\textbf{Lecturer.} Take a model AlGaN/GaN MOS-HEMT with gate length $L=150$~nm, and ask how its cut-off frequency responds when one thing is altered. Inside the device, $C_{gs}$ joins gate and source, $C_{gd}$ joins gate and drain, and $g_{ds}$ lies between drain and source in parallel with the controlled current $g_m v$. The resistances $R_g$, $R_s$ and $R_d$ lead from these internal nodes to the terminals. Here $v$ is the internal gate-source voltage and $u$ the internal drain-source voltage. Signals vary as $e^{j\omega t}$, terminal currents count positive into the device, and the drain terminal is shorted to the source terminal for the signal. The circuit elements do not depend on frequency. With $R=R_s+R_d$,
\begin{equation}
\begin{aligned}
i_g&=j\omega(C_{gs}+C_{gd})\,v-j\omega C_{gd}\,u,\\
i_d&=(g_m-j\omega C_{gd})\,v+(g_{ds}+j\omega C_{gd})\,u,\\
u&=-R\,i_d-R_s\,i_g .
\end{aligned}
\label{circuit}
\end{equation}

\textbf{Student.} You have lost $R_g$. Suppose I double it. Surely the gate charges more slowly and the cut-off frequency falls?

\textbf{Lecturer.} Reason first. The quantity we want is the current gain $h_{21}=i_d/i_g$, so the gate current is prescribed. A larger $R_g$ then demands more voltage at the gate terminal, but the same current reaches the same capacitances. The predicted change is zero. The algebra agrees: eliminating $v$ and $u$ from (\ref{circuit}) gives
\begin{equation}
\begin{aligned}
h_{21}&=\frac{g_m-j\omega C_{gd}-R_sD}{j\omega(C_{gs}+C_{gd})+RD},\\
D&=j\omega\left[(C_{gs}+C_{gd})g_{ds}+C_{gd}g_m\right]-\omega^2C_{gs}C_{gd},
\end{aligned}
\label{full}
\end{equation}
and $R_g$ is absent at every frequency.

\textbf{Student.} That is a complicated fraction. Where is the delay?

\textbf{Lecturer.} As $\omega\to0$ the numerator tends to $g_m$ and the denominator is proportional to $\omega$. Hence $h_{21}\to1/(j\omega\tau)$. Define $f_T$ as the frequency at which this asymptote, extended upwards, reaches $|h_{21}|=1$. Then
\begin{equation}
\frac{1}{2\pi f_T}=\tau=\frac{C_{gs}+C_{gd}}{g_m}\left[1+g_{ds}(R_s+R_d)\right]+C_{gd}(R_s+R_d).
\label{delay}
\end{equation}

\textbf{Student.} I can't predict a size from symbols. What are $g_m$ and $C_{gs}$ here?

\textbf{Lecturer.} Let the electrons under the gate form a uniform sheet of charge density $C'(V_{GS}-V_T)$, all moving at an assumed saturation velocity $v_s=120$~nm/ps. Here $V_{GS}$ is the internal gate-source bias. For gate width $W$, the current is $WC'(V_{GS}-V_T)v_s$ and the sheet charge is $WLC'(V_{GS}-V_T)$. Differentiating both with respect to $V_{GS}$, and adding a fringe capacitance $C_f$ on the source side, gives
\begin{equation}
g_m=WC'v_s,\qquad C_{gs}=WLC'+C_f .
\label{elements}
\end{equation}
The sheet charge does not depend on drain bias, so $C_{gd}$ is a fringe capacitance too. Oxide and barrier act in series, with no charge responding between them:
\begin{equation}
C'=\frac{\varepsilon_0}{t_{ox}/\kappa_{ox}+t_b/\kappa_b}.
\label{stack}
\end{equation}
Now (\ref{delay}) becomes
\begin{equation}
\tau=(1+g_{ds}R)\left[\frac{L}{v_s}+\frac{C_f+C_{gd}}{WC'v_s}\right]+C_{gd}R .
\label{split}
\end{equation}

The oxide is 5~nm thick and the barrier 10~nm, with assumed relative permittivities 9 and 10. Assume also $C_f/W=0.15$~pF/mm, $C_{gd}/W=0.15$~pF/mm, $g_{ds}/W=40$~mS/mm, $R_sW=0.3$~$\Omega$\,mm and $R_dW=0.5$~$\Omega$\,mm. The width cancels from $\tau$. The transit part $L/v_s$ is 1.25~ps, the fringe part in the bracket is 0.439~ps, the factor $g_{ds}R$ adds 0.0541~ps, and $C_{gd}R$ adds 0.120~ps. Together $\tau=1.86$~ps and $f_T=85.4$~GHz.

\textbf{Student.} But that is an extrapolation. Where does $|h_{21}|$ itself pass through one?

\textbf{Lecturer.} Equation (\ref{full}) with the same elements gives 88.1~GHz. The difference comes from the higher powers of $\omega$ that the asymptote drops. From here on, $f_T$ means the extrapolated value. In each change below, the internal bias and all elements not named stay fixed.

\textbf{Student.} Then add 0.5~$\Omega$\,mm to the drain side. And afterwards put it on the source side instead. The source side must be worse, because source resistance reduces the transconductance.

\textbf{Lecturer.} Sign first: every term containing $R$ in (\ref{split}) is positive, so $f_T$ falls. For the size, the added resistance multiplies $C_{gd}$ and a second capacitance, $g_{ds}(C_{gs}+C_{gd})/g_m$. The transit part remains as it was. So
\begin{equation}
\Delta\tau=\Delta R\left[C_{gd}+\frac{g_{ds}}{g_m}(C_{gs}+C_{gd})\right].
\label{resistance}
\end{equation}
This is 0.109~ps, and $f_T$ drops by 5.5\,\% to 80.7~GHz. On the source side the answer is identical, since (\ref{delay}) contains the sum $R_s+R_d$.

\textbf{Student.} That can't be right. The transconductance measured at the terminals really does fall.

\textbf{Lecturer.} It does. At low frequency, the terminal gate-source voltage is $v_G=v+R_si_d$, so
\begin{equation}
\frac{i_d}{v_G}=\frac{g_m}{1+g_{ds}R+g_mR_s}.
\label{extrinsic}
\end{equation}
But the gate current per volt of $v_G$ is reduced by the same ratio $v/v_G$. In $i_d/i_g$ that ratio cancels. What remains is the effect of the voltage $u$, which depends on the sum $R$ at leading order in $\omega$.

\textbf{Student.} Fine. Now shorten the gate to 100~nm. By the textbook formula $f_T\propto1/L^2$, I'd expect a gain of 2.25.

\textbf{Lecturer.} That scaling belongs to another limit, which we'll test in a moment. In (\ref{split}), $\tau$ is a positive constant plus a term proportional to $L$. Shortening therefore raises $f_T$, but by a factor below the ratio of the lengths, 1.50. The calculation is
\begin{equation}
\Delta\tau=(1+g_{ds}R)\frac{\Delta L}{v_s},
\label{length}
\end{equation}
a reduction of 0.430~ps. The new cut-off frequency is 111~GHz, a gain of 1.30.

\textbf{Student.} You kept $g_{ds}$ fixed. Let it double at the same time.

\textbf{Lecturer.} Then some of the gain is returned, because $g_{ds}$ enters with a positive coefficient. It enters through the product $g_{ds}R$, so with $R=0$ the penalty would vanish. Here the extra delay is $g_{ds}R$, with the old $g_{ds}$, times the bracket in (\ref{split}) at the new length: 0.0407~ps. This is smaller than the reduction just found, and $f_T$ ends at 108~GHz, still above the starting value.

\textbf{Student.} Here's an easier way to gain speed. Double the oxide thickness to 10~nm. Less capacitance, less charging time.

\textbf{Lecturer.} Ask what else contains $C'$. The sheet capacitance and $g_m$ both scale with it, so their ratio $L/v_s$ does not move. The fringe capacitances stay, while the transconductance that must charge them shrinks. The sign is opposite to yours: $f_T$ falls. Since $1/C'$ is linear in the oxide thickness,
\begin{equation}
\Delta\tau=(1+g_{ds}R)\,\frac{C_f+C_{gd}}{Wv_s}\,\frac{\Delta t_{ox}}{\kappa_{ox}\varepsilon_0}.
\label{oxide}
\end{equation}
That is an increase of 0.162~ps, which brings $f_T$ down to 78.6~GHz. Without fringe capacitance the change would be zero.

\textbf{Student.} Last attempt. Raise the overdrive $V_{GS}-V_T$ from 3~V to 4~V. The square law gives me a factor 1.33, and you can't cancel that.

\textbf{Lecturer.} Let's derive your formula before we use it. For constant mobility $\mu$, write $V_o=V_{GS}-V_T$ and let $V$ be the channel potential, running from $0$ at the source to $V_o$ at the drain end in saturation. In the gradual-channel approximation, the current and the channel charge are
\begin{equation}
\begin{aligned}
I&=\frac{W\mu C'}{L}\int_0^{V_o}(V_o-V)\,dV=\frac{W\mu C'V_o^2}{2L},\\
Q&=\frac{W^2\mu C'^2}{I}\int_0^{V_o}(V_o-V)^2\,dV=\frac{2}{3}WLC'V_o .
\end{aligned}
\label{square}
\end{equation}
With no fringe capacitance, $C_{gd}=0$ and $g_{ds}R=0$, equation (\ref{delay}) leaves $f_T=g_m/(2\pi C_{gs})$. The two intrinsic limits are
\begin{equation}
f_T=\frac{3\mu(V_{GS}-V_T)}{4\pi L^2}\quad\text{(square law)},\qquad
f_T=\frac{v_s}{2\pi L}\quad\text{(saturated velocity)}.
\label{limits}
\end{equation}

\textbf{Student.} So the first one does rise with overdrive. Why may I not use it?

\textbf{Lecturer.} Check the speed it requires. The mean transit time is $Q/I=4L^2/(3\mu V_o)$, so the mean speed is $3\mu V_o/(4L)$. With an assumed mobility of 1500~cm$^2$/(V\,s) and the lower overdrive, this is 18.8 times $v_s$. That contradicts the velocity ceiling of our model. The square law would put the intrinsic $f_T$ at 4.77~THz, while the saturated limit puts it at 127~GHz.

\textbf{Student.} And in the saturated model?

\textbf{Lecturer.} More overdrive puts more electrons under the gate, but their speed and the added current per added volt are unchanged. By (\ref{elements}), neither $g_m$ nor $C_{gs}$ contains the overdrive. The predicted and calculated changes are both zero.

\textbf{Student.} Then line up all the changes, so I can see which one matters.

\textbf{Lecturer.} Each row starts from the original device.

\begin{center}
\begin{tabular}{lcc}
\hline
Change & $\Delta\tau$ (ps) & new $f_T$ (GHz)\\
\hline
$R_g$ doubled & $0$ & 85.4\\
$R_s$ or $R_d$ raised & $+$0.109 & 80.7\\
$L$ shortened & $-$0.430 & 111\\
$L$ shortened, $g_{ds}$ doubled & $-$0.389 & 108\\
Oxide thickness doubled & $+$0.162 & 78.6\\
Overdrive raised & $0$ & 85.4\\
\hline
\end{tabular}
\end{center}

Among these changes, shortening the gate at fixed $g_{ds}$ moves the delay most. It acts on the transit part. The added series resistance and the thicker oxide act on the terms around it.

Going down the line of the original device from 150 nm to 100 nm lowers the delay by more than the added resistance or the thicker oxide raises it, and only the transit part vanishes when the lines are extended to $L=0$. The plot shows $\tau$ from (\ref{split}) against gate length for the original device, for 0.5~$\Omega$\,mm of added series resistance and for an oxide of 10~nm, together with $L/v_s$ alone. The velocity $v_s=120$~nm/ps, the output conductance $g_{ds}/W=40$~mS/mm and the fringe capacitances per width are held fixed.

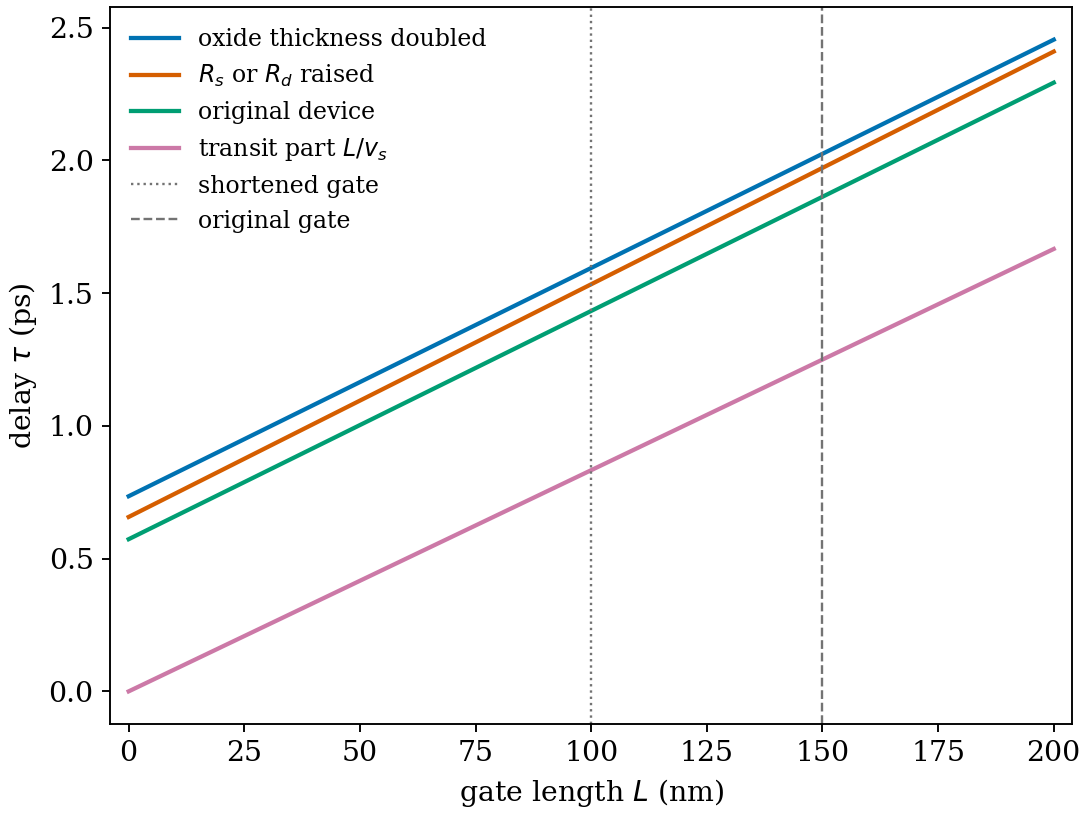

